Dear colleague,

Blocking the island edges makes the island density respond more strongly to flux. For growth from a bare terrace with critical size i = 2, the density at fixed coverage goes as F^(5/7) in the low-flux limit when edge attachment limits capture, and as F^(1/2) when diffusion limits it. Here is the smallest model I can solve in closed form, set up for Ge on Sb-covered Si(111). The Sb layer enters through one premise: it makes attachment to a Ge island edge slow. The rates below are assumed, so the numbers belong to the model.

**Premises**

Count densities per lattice site and lengths in units of the square root of the site area. F is the flux in monolayers per second, θ = Ft the deposited coverage, n the adatom density and N the density of stable islands. Temperature is fixed, and the rates K, q and D do not depend on flux. Desorption, terrace steps and coalescence are left out, and every deposited atom is credited to the adatom gas.

Dimers are in equilibrium with adatoms, so their density is proportional to n². A third atom makes a stable island, which never dissolves:

dN/dθ = (K/F) n³.

Islands are equal, compact discs. If all deposited material is assigned to them, each contains θ/N atoms and has perimeter 2√(πθ/N). With a uniform adatom density and an attachment rate q per unit edge length, the capture rate per site is

κ n √(Nθ), where κ = 2√π q.

The model has two stages. At first capture is switched off and n = θ. Later, capture balances deposition:

n = F/(κ√(Nθ)).

The switch occurs at the coverage θ_c where the two expressions for n agree. The atoms used to form nuclei are not subtracted from n.

**Closed solution**

In the first stage, integration from N = 0 gives N = Kθ⁴/(4F). Setting θ_c = F/(κ√(N_c θ_c)) then yields

θ_c = [4F³/(κ²K)]^(1/7),
N_c = Kθ_c⁴/(4F).

Hence θ_c ∝ F^(3/7) and N_c ∝ F^(12/7 − 1) = F^(5/7).

In the second stage,

N^(3/2) dN/dθ = (KF²/κ³) θ^(−3/2).

The switch condition turns the prefactor KF²/κ³ into 4N_c^(5/2) θ_c^(1/2). Integrating from θ_c to θ gives

N = N_c [21 − 20√(θ_c/θ)]^(2/5).

Now hold θ fixed and let F → 0. Since θ_c → 0, the bracket tends to 21, and

N → 21^(2/5) N_c ∝ F^(5/7).

At finite flux, with s = √(θ_c/θ), the local exponent is

d ln N/d ln F = 5/7 − (12/7) s/(21 − 20s).

It lies below 5/7 throughout the second stage and approaches 5/7 as s → 0.

The exponent does not hinge on where the switch is placed. Put it at bθ_c, with b independent of flux, and the same two integrations give the low-flux limit N_c(b¹⁰ + 20/√b)^(2/5). Changing b changes the prefactor and leaves the power of F alone.

**Numbers**

Take assumed rates q = 10⁴ s⁻¹ and K = 10⁵ s⁻¹, and stop at θ = 0.1.

At F = 0.001 monolayers per second:
θ_c = 6.11 × 10⁻⁴
N = 1.14 × 10⁻⁵ per site
local exponent = 0.707

At F = 0.01 monolayers per second:
θ_c = 0.00164
N = 5.79 × 10⁻⁵ per site
local exponent = 0.702

This tenfold increase in flux multiplies the density by 5.07. A pure F^(5/7) law would give 5.18, and the diffusion-limited power F^(1/2) gives 3.16.

Two premises can be checked with these numbers. First, the atoms in the nuclei formed by the switch, 3N_c, are 1.7 percent of θ_c at the lower flux and 3.3 percent at the higher one. Second, consider the uniformity of the adatom gas around an island of radius R in a circular cell of radius L = 1/√(πN). The diffusive current through any circle in the cell is at most the current entering the edge, 2πRq n(R). With diffusion coefficient D this gives

[n(L) − n(R)]/n(R) ≤ (qR/D) ln(L/R).

For an assumed D = 10⁸ site areas per second, the bound at the final coverage is 0.61 percent at the lower flux and 0.27 percent at the higher one. Attachment, rather than diffusion, therefore sets the capture rate at that point.

**Comparison with diffusion-limited capture**

Replace the capture rate by k_D n N, with k_D constant, and keep everything else. Capture now has no perimeter factor, and its second stage has n = F/(k_D N). The switch moves to θ_s = [4F²/(k_D K)]^(1/5), and integration gives

N⁴ = (KF²/k_D³) [4θ − (15/4)θ_s].

As F → 0 at fixed θ, θ_s vanishes and N ∝ F^(1/2). Here the later nucleation sets the density. With blocked edges, the factor θ^(−3/2) concentrates nucleation near θ_c, and the flux dependence of θ_c enters the final exponent.

With blocked edges the island density levels off after the switch, while with diffusion-limited capture it keeps rising. The curves show the second stage for i = 2, with N divided by its value at the switch and θ divided by the switch coverage, θ_c or θ_s; in these ratios the flux and the rates drop out. The horizontal line marks the blocked-edge limit, 3.38 times the density at the switch.

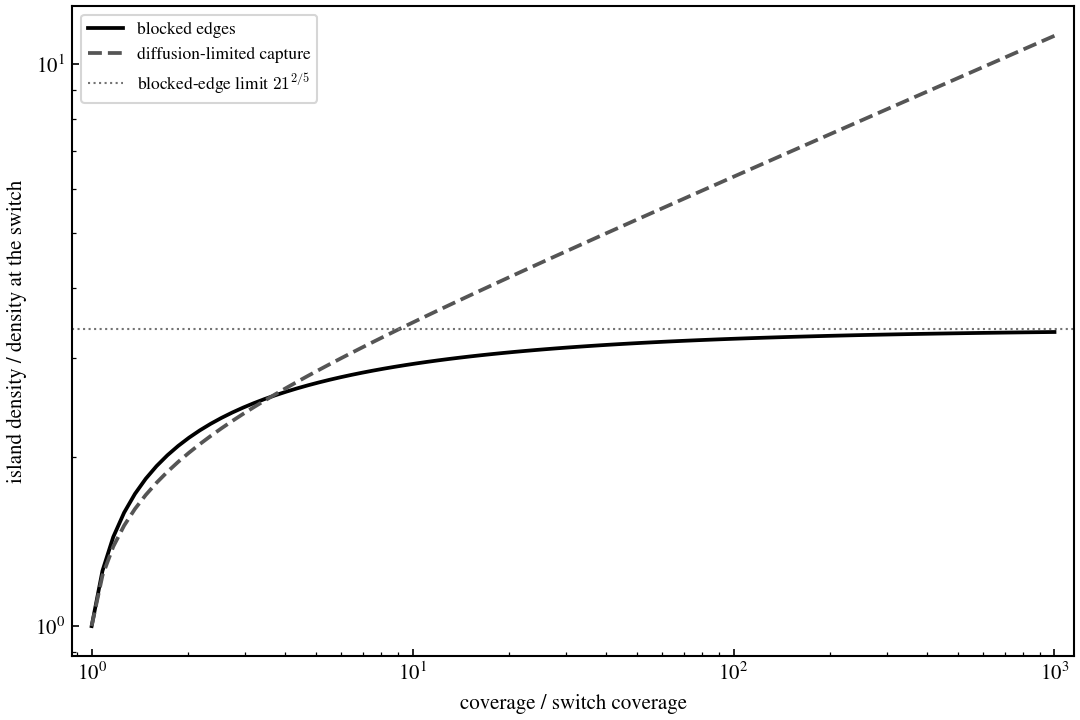

**The general statement**

For integer i ≥ 2, replace n³ in the nucleation rate by n^(i+1). The same steps give

θ_c = [√(i+2) F^(3/2)/(κ√K)]^(2/(i+5)),
N_c = Kθ_c^(i+2)/[(i+2)F],

(N/N_c)^((i+3)/2) = 1 + [(i+2)(i+3)/(i−1)] [1 − (θ_c/θ)^((i−1)/2)].

The right-hand side tends to a flux-independent number as F → 0. Growth from a bare terrace therefore obeys

blocked edges: N ∝ F^((2i+1)/(i+5)),
diffusion-limited capture: N ∝ F^(i/(i+2)).

The first exponent is the larger, because (2i+1)(i+2) − i(i+5) = i² + 2 is positive. For i = 2 the pair is 5/7 and 1/2, as in the explicit solution.

A different exponent follows if the relative nucleation rate g = (1/N) dN/dθ is held fixed at the chosen coverage while the flux changes. The second-stage equation then reads

N^((i+3)/2) = KF^i/[g κ^(i+1) θ^((i+1)/2)],

so that N ∝ F^(2i/(i+3)), which is F^(4/5) for i = 2. That law compares states of equal g. Growth from a bare terrace does not keep g equal: the closed solution for i = 2 has

g = 4s/[θ(21 − 20s)],

which falls as F^(3/14) in the low-flux limit. Inserting this into N ∝ (F²/g)^(2/5) gives the exponent 4/5 − 3/35 = 5/7.

So for a flux series in which each film starts on a bare terrace and stops at the same coverage, the low-flux slope of ln N against ln F in this i = 2 model is 5/7 for blocked edges and 1/2 for diffusion-limited capture.